Question: Why is the wall flux n v̄/4, and how do the monolayer time and the maximum evaporation rate follow from it?

I want to estimate how long a clean W(110) surface takes to collect a monolayer in N₂ at 10⁻⁷ Pa and 300 K. My own count of wall impacts goes like this: one sixth of the molecules fly towards the wall, each at the mean speed v̄, so the flux is n v̄/6. The formula I was given has n v̄/4 instead, and it is then rewritten as p/√(2πmkT). Where does the quarter come from, and how does the pressure form follow? How do I get from there to a monolayer time? And why should the same expression, taken at the saturation pressure, limit the rate at which a solid or liquid can evaporate? Please state the assumptions and don't skip steps.

Answer

The three results, derived below in this order, are:

    Γ = n v̄/4 = p/√(2πmkT)                   (wall flux)
    t₁ = N_s/(sΓ) = N_s √(2πmkT)/(s p)       (monolayer time)
    J_max = p_sat(T)/√(2πmkT)                (maximum evaporation rate)

Your count replaces the isotropic gas by six beams. The quarter comes from averaging over all directions of flight.

1. Premises and conventions

Γ is the number of molecules that strike the wall per unit area and unit time. Molecules leaving the wall are not subtracted, so Γ is a one-sided flux.

(a) The gas is dilute and ideal, so p = nkT, with n the number of molecules per volume and k Boltzmann's constant.

(b) The gas is in equilibrium at temperature T and has no bulk flow. The velocities then follow Maxwell's law. With the abbreviation b = m/(2kT), the fraction of molecules with velocity in the element d³v is f(v) d³v, where

    f(v) = (b/π)^(3/2) exp(−b v²).

This function depends on the speed v alone, so all directions are equally likely.

(c) The wall is flat, and the molecules flying towards it have the density and velocity distribution they have in the equilibrium gas. A wall that captures molecules changes the stream going away from it. By this premise it leaves the arriving stream unchanged, and n and p denote the values in the equilibrium gas that supplies the arrivals.

The z axis points from the gas into the wall. A molecule moves towards the wall if v_z > 0. The angle between its velocity and the z axis is θ, so v_z = v cos θ.

2. Counting the impacts

Take a patch of wall of area A and a short time dt. Consider first the molecules whose velocity lies in d³v around one value v with v_z > 0. Such a molecule reaches the patch within dt if it starts inside the slanted cylinder that has the patch as its base and v dt as its slanted edge. The height of this cylinder, measured along the normal, is v_z dt. Its volume is therefore A v_z dt.

The number of molecules of this velocity class in the cylinder is

    n f(v) d³v · A v_z dt.

A collision on the way could remove a molecule from the class or add one to it. The probability of a collision during dt is proportional to dt, so this changes the count by a term of order dt². After division by dt that term vanishes as dt → 0.

Dividing by A dt and adding up all classes that move towards the wall gives

    Γ = n ∫ v_z f(v) d³v,   taken over v_z > 0.      (1)

3. Where the quarter comes from

Write the velocity element in spherical coordinates, d³v = v² sin θ dv dθ dφ. The condition v_z > 0 means 0 ≤ θ < π/2. Because f depends on v alone, the integral in (1) splits into three factors:

    Γ = n · [∫₀^∞ v³ f(v) dv] · [∫₀^(π/2) cos θ sin θ dθ] · [∫₀^(2π) dφ].

The second factor follows from the substitution w = sin θ, dw = cos θ dθ:

    ∫₀^(π/2) cos θ sin θ dθ = ∫₀¹ w dw = 1/2.

The third factor is 2π. Hence

    Γ = π n ∫₀^∞ v³ f(v) dv.      (2)

The mean speed is the average of v over all directions. Its angular factor is the full solid angle 4π:

    v̄ = ∫ v f(v) d³v = 4π ∫₀^∞ v³ f(v) dv.      (3)

Dividing (2) by (3) removes the remaining integral:

    Γ = n v̄/4.      (4)

This step used the isotropy of f and not its Maxwellian form. The quarter is a product of two halves. Half of the molecules move towards the wall, and for these the average of cos θ over the hemisphere of directions is 1/2.

In the six-beam count, one sixth of the molecules have cos θ = 1, one sixth have cos θ = −1, and the other four sixths fly parallel to the wall and never arrive. That gives 1/6 in place of 1/4. The flux comes out too small by the factor 2/3, and a monolayer time computed from it is too long by the factor 3/2.

4. The mean speed

Insert Maxwell's law into (3):

    v̄ = 4π (b/π)^(3/2) ∫₀^∞ v³ exp(−b v²) dv.

Substitute u = b v². Then v² = u/b and v dv = du/(2b), so

    ∫₀^∞ v³ exp(−b v²) dv = (1/(2b²)) ∫₀^∞ u exp(−u) du = 1/(2b²).

The last integral equals 1 by integration by parts: the boundary term −u exp(−u) vanishes at both ends, and ∫₀^∞ exp(−u) du = 1 remains.

Collecting the factors,

    v̄ = 4π · b^(3/2)/π^(3/2) · 1/(2b²) = 2/√(πb).

With b = m/(2kT) this becomes

    v̄ = 2 √(2kT/(πm)) = √(8kT/(πm)).      (5)

5. The pressure form

Put n = p/(kT) and (5) into (4):

    Γ = (1/4) · p/(kT) · √(8kT/(πm)).

Move the factor 1/(4kT) under the root, where it becomes 1/(16k²T²):

    Γ = p √( 8kT / (16 π m k²T²) ) = p √( 1/(2πmkT) ).

Therefore

    Γ = p/√(2πmkT).      (6)

A second route in Cartesian components checks the prefactor. Maxwell's law is a product of three equal Gaussians, one for each component. The integrals over v_x and v_y run over all values and each give 1. What remains of (1) is

    Γ = n (b/π)^(1/2) ∫₀^∞ v_z exp(−b v_z²) dv_z
      = n (b/π)^(1/2) · 1/(2b)
      = n/(2√(πb))
      = n √(kT/(2πm)).

With n = p/(kT) this is again (6).

Two consequences can be read off. At fixed pressure the flux falls as 1/√T, because n falls as 1/T while v̄ rises as √T. At fixed density it rises as √T. The temperature in (6) is that of the arriving gas. The wall temperature does not enter, since departing molecules are not counted.

In a mixture of ideal gases each component i has its own density n_i and mass m_i. The count applies to each component separately, with its partial pressure p_i:

    Γ_i = p_i/√(2πm_i kT).

For the N₂ coverage, p is therefore the partial pressure of N₂.

6. From the flux to the monolayer time

Three more definitions are needed.

N_s is the number of adsorption sites per unit area. Each site holds one molecule, and the monolayer is complete when all sites are filled.

s is the sticking coefficient, the fraction of the arriving molecules that stay on the surface. As a fraction it satisfies 0 ≤ s ≤ 1, and a finite filling time requires s > 0.

σ(t) is the number of adsorbed molecules per unit area at time t.

The premises for the simple monolayer time are a clean surface at t = 0, constant p and T, no desorption, and a value of s that stays constant until the layer is complete. The surface then gains sΓ molecules per area and time:

    dσ/dt = sΓ,   σ(0) = 0,   so   σ(t) = sΓt.

Setting σ(t₁) = N_s and using (6) gives

    t₁ = N_s/(sΓ) = N_s √(2πmkT)/(s p).      (7)

The product p t₁ does not contain the pressure. Under these premises, a tenfold lower pressure buys a tenfold longer time.

The premise of a constant s matters. Suppose instead that a molecule can stick only if it lands on an empty site. With the filled fraction x = σ/N_s, the sticking coefficient becomes s(1 − x), where s now denotes its value on the clean surface. The balance is

    N_s dx/dt = s(1 − x)Γ,   or   dx/dt = (1 − x)/t₁.

Separate the variables and integrate from x = 0 at t = 0:

    −ln(1 − x) = t/t₁,   so   x(t) = 1 − exp(−t/t₁).      (8)

In this model t₁ is the time at which the filled fraction reaches 1 − 1/e, which is 0.632. The layer approaches completion without reaching it in finite time. For t much shorter than t₁, the expansion of the exponential gives x ≈ t/t₁, so both models start with the same slope.

How much does the sticking law change the filling of the layer? The filled fraction x is plotted against t/t₁ for both laws, with p, T and the clean-surface value of s held fixed, and the constant-s line stays at x = 1 once the layer is complete. The two curves start together, but at t = t₁ the layer with constant s is full while the other has reached only 0.632, and at t = 3t₁ the second is still at 0.950.

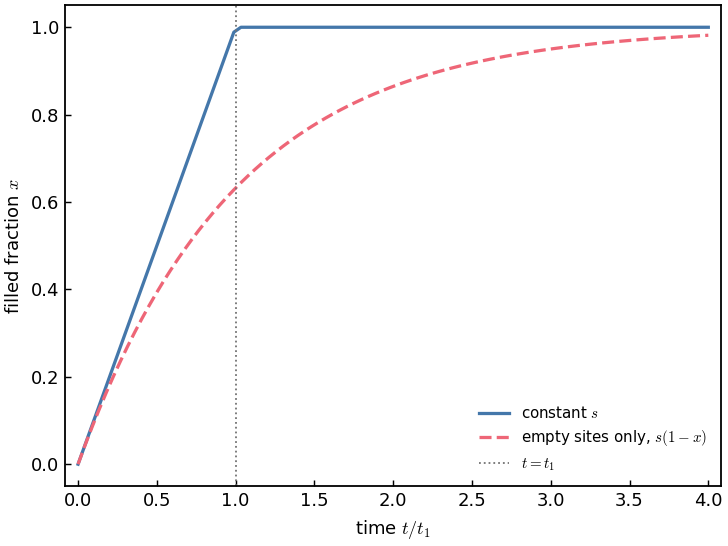

One statement needs neither of these two sticking laws. The surface cannot gain molecules from the gas faster than they arrive, whatever s does and whether or not some desorb. Hence dσ/dt ≤ Γ, and a clean surface needs at least the time

    t_min = N_s/Γ      (9)

to collect N_s molecules from a gas at constant p and T. This is (7) with s = 1.

7. Why the same expression limits evaporation

Now let the wall be the condensed phase of the gas itself, a solid or a liquid at temperature T. In a closed vessel it comes to equilibrium with its vapour at the saturation pressure p_sat(T). The premises are:

(d) The vapour is ideal, at the same temperature T, and consists of molecules of mass m.

(e) A fraction α of the vapour molecules that strike the surface condenses, and the rest return to the vapour. Hence 0 ≤ α ≤ 1. The value of α does not depend on the vapour pressure.

(f) The number J_ev of molecules that the condensed phase emits per area and time is set by the state of its surface and by T. It does not depend on how much vapour is present.

At equilibrium the vapour strikes the surface with the flux (6) taken at p = p_sat. The fraction α of it condenses. The amount of condensed phase stays constant, so emission must balance condensation:

    J_ev = α p_sat(T)/√(2πmkT).      (10)

Next, pump the vapour away, hold the surface at T, and let no emitted molecule return. By premise (f) the emission does not change. Equation (10), obtained from equilibrium, is therefore also the rate of evaporation into vacuum.

If vapour of temperature T is present at another pressure p, it returns the condensing flux αp/√(2πmkT). The net evaporation rate is the difference:

    J = α (p_sat − p)/√(2πmkT).      (11)

This is the Hertz–Knudsen equation. It gives J = 0 at p = p_sat, as equilibrium requires, and J < 0, which means net condensation, for p > p_sat when α > 0.

Since p ≥ 0 and α ≤ 1, the largest value of (11) occurs at p = 0 and α = 1:

    J_max = p_sat(T)/√(2πmkT).      (12)

This is the impingement flux at the saturation pressure. The reason for the limit is the balance in equilibrium: the surface cannot absorb more molecules than strike it, so it cannot emit more than that number either. Premise (f) carries this limit over to the vacuum.

8. Your case: N₂ at 10⁻⁷ Pa on a model of W(110)

The given data are p = 10⁻⁷ Pa, T = 300 K and m = 28 amu.

For the surface I use a model. It is the flat (110) plane of a body-centred cubic crystal with an assumed cube edge a = 0.32 nm, and each surface atom is assumed to offer one site for one N₂ molecule. The sticking coefficient is assumed to be constant at s = 0.01. The times below belong to this model.

Site density. The (110) plane through the cube contains a rectangle whose sides are the cube edge a and the face diagonal √2 a. Its four corner atoms are each shared by four such rectangles and count as one atom together. The atom at the cube centre lies in the middle of the rectangle and counts fully. Two atoms on the area √2 a² give

    N_s = 2/(√2 a²) = √2/a² = 1.38 × 10¹⁹ m⁻².

Gas density and mean speed. From p = nkT and (5),

    n = p/(kT) = 2.41 × 10¹³ m⁻³,
    v̄ = √(8kT/(πm)) = 476 m/s.

Flux. From (6), with the same value from n v̄/4,

    Γ = 2.87 × 10¹⁵ m⁻² s⁻¹.

Shortest possible time for this site density. From (9),

    t_min = N_s/Γ = 4800 s, or 1.33 hours.

Monolayer time with the assumed sticking coefficient. From (7),

    t₁ = N_s/(sΓ) = 4.80 × 10⁵ s, or 133 hours.